\section*{1. One mode, one kick}

A light pulse crosses a transparent oxide plate modelled on LaAlO$_3$ and sets its $E_g$ soft mode ringing. The aim is to find how the ringing amplitude scales with fluence, pulse duration, mode frequency and damping, and where each scaling law gives way to another.

\textbf{Coordinate.} Let $Q$ be a mass-weighted normal coordinate for one primitive cell of volume $v_c$, so that the kinetic energy per cell is $\dot Q^2/2$. The two $E_g$ partners share one frequency and one damping rate. Rotating the pair therefore leaves their equations unchanged, and $Q$ is chosen along the force.

\textbf{Light.} The pump has a fixed linear polarisation $\mathbf e$ and the field $\mathrm{Re}[\mathcal E(t)e^{-i\omega t}]$ inside the crystal. The optical frequency $\omega$ is far above the mode frequency. The susceptibility $\chi=\mathbf e\cdot\boldsymbol\chi\cdot\mathbf e$ is real, is taken at $\omega$, and is linear in $Q$ with slope $R=\partial\chi/\partial Q$. The pulse is not altered by the mode, and $t=0$ is the moment its centre passes the cell considered.

The cycle average of a squared cosine is $1/2$, so the interaction energy per cell is $-\tfrac14\varepsilon_0v_c\chi(Q)|\mathcal E|^2$. Its negative derivative is the force. With the intensity $I=\tfrac12 n\varepsilon_0c|\mathcal E|^2$ and refractive index $n$,
\begin{equation}
F(t)=\tfrac14\varepsilon_0v_cR\,|\mathcal E(t)|^2=\frac{v_cR}{2nc}\,I(t).
\label{force}
\end{equation}
The equation of motion is
\begin{equation}
\ddot Q+2\Gamma\dot Q+\Omega_0^2Q=F(t),\qquad \Omega_0^2=\Omega^2+\Gamma^2,
\label{eom}
\end{equation}
where $\Omega$ is the angular frequency of the damped oscillation. The pulse is Gaussian with intensity full width at half maximum $\tau_p$:
\begin{equation}
I(t)=I_0e^{-t^2/2\sigma^2},\qquad \sigma=\frac{\tau_p}{\sqrt{8\ln2}},\qquad \Phi=\sqrt{2\pi}\,\sigma I_0 .
\label{pulse}
\end{equation}
Here $\Phi$ is the fluence inside the crystal. The total impulse is
\begin{equation}
A=\int_{-\infty}^{\infty}F\,dt=\frac{v_cR\,\Phi}{2nc}.
\label{impulse}
\end{equation}

\section*{2. What dimensions settle}

\textbf{Stop and predict.} The ringing amplitude $Q_0$ can depend on $A$, $\Omega$, $\Gamma$ and $\sigma$. How much of the formula follows from units alone?

The impulse $A$ has the unit of $Q$ divided by time. The other three quantities contain only time. Hence
\begin{equation}
Q_0=\frac{A}{\Omega}\,f\!\left(\Omega\sigma,\frac{\Gamma}{\Omega}\right).
\label{dim}
\end{equation}
Fluence enters through $A$ alone, so $Q_0\propto\Phi$ at fixed pulse shape. What remains is the function $f$.

\section*{3. The function of two ratios}

A unit impulse at time zero produces $e^{-\Gamma t}\sin(\Omega t)/\Omega$ for $t>0$. Adding the responses to all slices of the force gives
\begin{equation}
Q(t)=\frac1\Omega\int_{-\infty}^{t}F(t')\,e^{-\Gamma(t-t')}\sin[\Omega(t-t')]\,dt'.
\end{equation}
Long after the pulse the upper limit may be moved to infinity, because the added piece of the Gaussian integral tends to zero. The sine is the imaginary part of an exponential, and the Gaussian average of $e^{(\Gamma-i\Omega)t'}$ is $e^{(\Gamma-i\Omega)^2\sigma^2/2}$. Therefore
\begin{equation}
Q(t)=Q_0\,e^{-\Gamma t}\sin[\Omega(t-\Gamma\sigma^2)],\qquad
Q_0=\frac{v_cR\,\Phi}{2nc\,\Omega}\,e^{-(\Omega^2-\Gamma^2)\sigma^2/2}.
\label{main}
\end{equation}

\textbf{Stop and predict.} Does weak damping first change the amplitude or the phase?

It changes the phase. The delay $\Gamma\sigma^2$ is of first order in $\Gamma$, while the amplitude gains the factor $1+\Gamma^2\sigma^2/2+\dots$, of second order. When $\Gamma\sigma\ll1$ and $\Gamma\Omega\sigma^2\ll1$, both effects drop out:
\begin{equation}
Q(t)\simeq\frac{A}{\Omega}\exp\!\left(-\frac{\Omega^2\tau_p^2}{16\ln2}\right)e^{-\Gamma t}\sin\Omega t .
\label{simple}
\end{equation}

\section*{4. Pulse duration}

\textbf{Short pulses, fixed fluence.} Expanding the exponential in (\ref{simple}) gives
\begin{equation}
\frac{\Omega Q_0}{A}=1-\frac{\Omega^2\tau_p^2}{16\ln2}+\dots
\end{equation}
The amplitude reaches a plateau: once the pulse is short enough, further compression at fixed fluence gains nothing at leading order. The amplitude falls to half the plateau when the exponent equals $\ln2$, that is, at $\tau_p=4\ln2/\Omega$.

\textbf{Stop and predict.} Now hold the peak intensity $I_0$ fixed instead of the fluence. Is the shortest pulse still the best?

No. The fluence now grows as $\sigma$, so $Q_0\propto\sigma e^{-\Omega^2\sigma^2/2}$ for weak damping. Short pulses give an amplitude linear in duration, with relative correction $-\Omega^2\sigma^2/2$. Setting the derivative to zero gives a maximum at $\Omega\sigma=1$, or $\tau_p=\sqrt{8\ln2}/\Omega$.

The ringing amplitude $Q_0$, divided by its largest value in each case, is plotted against $\Omega\sigma$ for weak damping and a fixed mode frequency, once at fixed fluence and once at fixed peak intensity. At fixed fluence it only falls from the short-pulse plateau as the pulse lengthens. At fixed peak intensity it first rises linearly, peaks at $\Omega\sigma=1$ and then falls as well.

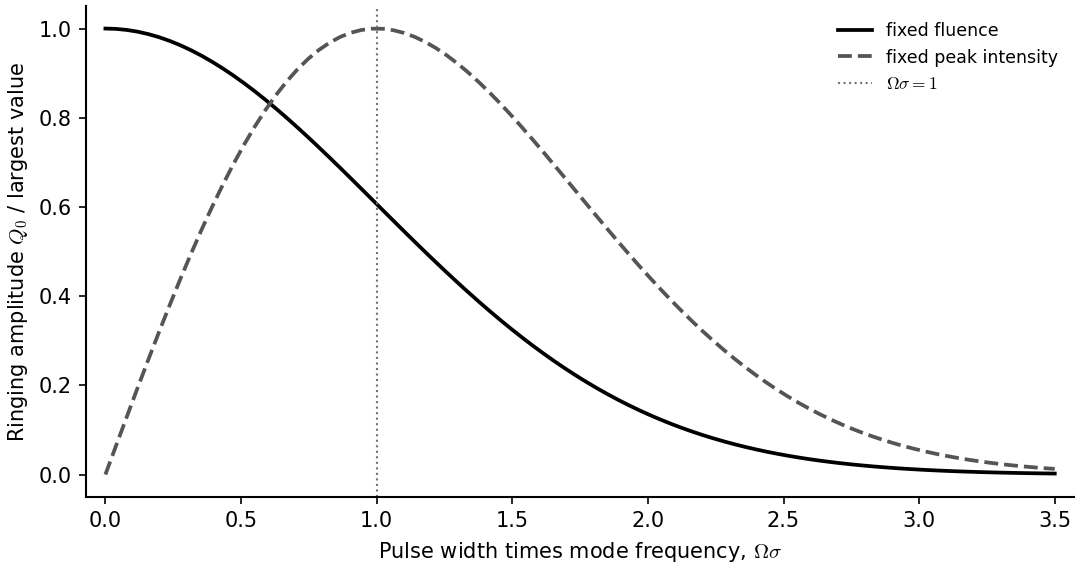

\textbf{Long pulses.} Take $\Gamma\to0$. The ringing is now exponentially small, but the lattice still moves while the light is present. Solving (\ref{eom}) by iteration, with each time derivative treated as small, gives
\begin{equation}
Q(t)=\frac{F(t)}{\Omega^2}-\frac{\ddot F(t)}{\Omega^4}+\dots,\qquad
Q(0)=\frac{F(0)}{\Omega^2}\left[1+\frac{1}{\Omega^2\sigma^2}+\dots\right].
\label{adiabatic}
\end{equation}
The second form uses $\ddot F(0)=-F(0)/\sigma^2$. Since $F(0)=A/(\sqrt{2\pi}\,\sigma)$, the ringing amplitude divided by the leading quasi-static peak is
\begin{equation}
\frac{Q_0}{F(0)/\Omega^2}=\sqrt{2\pi}\,\Omega\sigma\,e^{-\Omega^2\sigma^2/2}.
\label{ratio}
\end{equation}
For $\Omega\sigma>1$ this ratio decreases, and it passes through one at $\Omega\sigma=1.70$. Beyond that point the leading quasi-static displacement exceeds the ringing that survives it. The correction term in (\ref{adiabatic}) is 0.344 there, so this value marks a gradual changeover.

\section*{5. Mode frequency}

\textbf{Stop and predict.} Keep the pulse, $v_c$, $R$ and $n$ fixed, and let damping be weak. If the frequency doubles, does the amplitude halve?

It does so only in the limit $\Omega\sigma\to0$. From (\ref{simple}), the local exponent is
\begin{equation}
\frac{d\ln Q_0}{d\ln\Omega}=-\left(1+\Omega^2\sigma^2\right).
\label{slope}
\end{equation}
The first term expresses the restoring force: a given initial velocity carries a stiffer mode less far. The second comes from the pulse spectrum. The two are equal at $\Omega=1/\sigma$. Below this frequency the law tends to $1/\Omega$; above it the Gaussian cutoff sets the slope.

\section*{6. Softening and damping}

Let $\Omega_0$ fall while $\Gamma$ and $A$ stay fixed, and take the limit of an infinitely short pulse first.

\textbf{Stop and predict.} The factor $1/\Omega$ in (\ref{main}) diverges as $\Omega\to0$. Does the displacement diverge too?

The largest displacement must be read from $Ae^{-\Gamma t}\sin(\Omega t)/\Omega$. Its first maximum lies at $\tan\Omega t=\Omega/\Gamma$, where $\sin\Omega t=\Omega/\Omega_0$. Hence
\begin{equation}
Q_{\max}=\frac{A}{\Omega_0}\exp\!\left[-\frac{\Gamma}{\Omega}\arctan\frac{\Omega}{\Gamma}\right]
=\frac{A}{\Omega_0}\left[1-\frac{\pi\Gamma}{2\Omega_0}+\dots\right],
\label{under}
\end{equation}
where the expansion holds for $\Gamma\ll\Omega_0$. As $\Omega\to0$ the first form tends to the finite value $A/(e\Gamma)$.

For $\Gamma>\Omega_0$ the motion no longer oscillates. With $\kappa=\sqrt{\Gamma^2-\Omega_0^2}$ the response is $Ae^{-\Gamma t}\sinh(\kappa t)/\kappa$, and the same steps give
\begin{equation}
Q_{\max}=\frac{A}{\Omega_0}\exp\!\left[-\frac{\Gamma}{\kappa}\,\mathrm{artanh}\frac{\kappa}{\Gamma}\right].
\end{equation}
For $\Gamma\gg\Omega_0$, use $\mathrm{artanh}(\kappa/\Gamma)=\ln[(\Gamma+\kappa)/\Omega_0]$ and expand $\kappa$ in $\Omega_0^2/\Gamma^2$:
\begin{equation}
Q_{\max}=\frac{A}{2\Gamma}\left[1-\frac{\Omega_0^2}{2\Gamma^2}\left(\ln\frac{2\Gamma}{\Omega_0}-\frac12\right)+\dots\right].
\label{over}
\end{equation}
Damping therefore caps the growth caused by softening. The limiting laws $A/\Omega_0$ and $A/2\Gamma$ cross at $\Omega_0=2\Gamma$. At the crossing, (\ref{under}) gives 0.546 times their common value.

\section*{7. Fluence}

Equation (\ref{eom}) is linear, so a limit on $Q_0\propto\Phi$ has to come from an added term. Add a potential $\beta Q^4/4$ per cell with $\beta>0$ along the driven direction, without a cubic term. Take $\Gamma=0$ and an infinitely short pulse.

\textbf{Stop and predict.} At very high fluence, which power of $\Phi$ replaces the first?

The kick leaves the kinetic energy $A^2/2$ at $Q=0$. At the turning point all of it is potential energy:
\begin{equation}
\frac{A^2}{2}=\frac{\Omega^2Q_{\max}^2}{2}+\frac{\beta Q_{\max}^4}{4},\qquad
Q_{\max}^2=\frac{\sqrt{\Omega^4+2\beta A^2}-\Omega^2}{\beta}.
\label{quartic}
\end{equation}
The two limits are
\begin{align}
Q_{\max}&=\frac A\Omega\left[1-\frac{\beta A^2}{4\Omega^4}+\dots\right] &&(A\to0),\\
Q_{\max}&=\left(\frac{2A^2}{\beta}\right)^{1/4}\left[1-\frac{\Omega^2}{2\sqrt{2\beta}\,A}+\dots\right] &&(A\to\infty).
\end{align}
The linear law turns into a square root, $Q_{\max}\propto\Phi^{1/2}$. The leading forms cross at $A=\sqrt2\,\Omega Q_a$, where $Q_a=\Omega/\sqrt\beta$ is the anharmonic scale of the coordinate.

\section*{8. Numbers for the model plate}

The pulse has $\tau_p=50$~fs and $\Phi=10$~mJ/cm$^2$ inside the crystal. The material parameters are assumed: period $2\pi/\Omega=1$~ps, $\Gamma=0.1$~ps$^{-1}$, $v_c=110$~\AA$^3$, $n=2$, $R=0.1$~(amu$^{1/2}$\,\AA)$^{-1}$ and $Q_a=1$~amu$^{1/2}$\,\AA. The results belong to this model.

\textbf{Stop and predict.} Is this pulse on the short-pulse plateau?

Here $\Omega\sigma=0.133$, and (\ref{main}) gives $Q_0=0.00871$~amu$^{1/2}$\,\AA. The finite duration costs 0.886 percent of the plateau amplitude, and damping delays the sine by 0.0451~fs. The pulse is on the plateau to that accuracy.

Stretching the pulse at the same fluence gives:

\begin{center}
\begin{tabular}{cccc}
$\tau_p$ (fs) & $\Omega\sigma$ & $\Omega Q_0/A$ & $Q_0$ (amu$^{1/2}$\,\AA)\\ \hline
50 & 0.133 & 0.991 & 0.00871\\
200 & 0.534 & 0.867 & 0.00763\\
400 & 1.07 & 0.566 & 0.00497\\
800 & 2.13 & 0.103 & 9.01 × 10⁻⁴
\end{tabular}
\end{center}

The crossovers derived above lie at these places:
\begin{itemize}
\item Best duration at fixed peak intensity: $\tau_p=375$~fs.
\item Half the plateau amplitude at fixed fluence: $\tau_p=441$~fs.
\item Ringing equal to the leading quasi-static peak: $\tau_p=639$~fs.
\item The two terms of the slope (\ref{slope}) equal for the 50~fs pulse: $\Omega/2\pi=7.50$~THz.
\item Softening capped by damping, $\Omega_0=2\Gamma$: $2\pi/\Omega_0=31.4$~ps.
\item Linear law crossing the square-root law: $\Phi=1.61$~J/cm$^2$.
\end{itemize}

\textbf{Last check.} Suppose the fluence and the duration are both doubled from their starting values. Equation (\ref{main}) multiplies the amplitude by $2e^{-3(\Omega^2-\Gamma^2)\sigma^2/2}$, with $\sigma$ the starting width. For the model plate this factor is 1.95: the doubled impulse outweighs the loss from the longer pulse.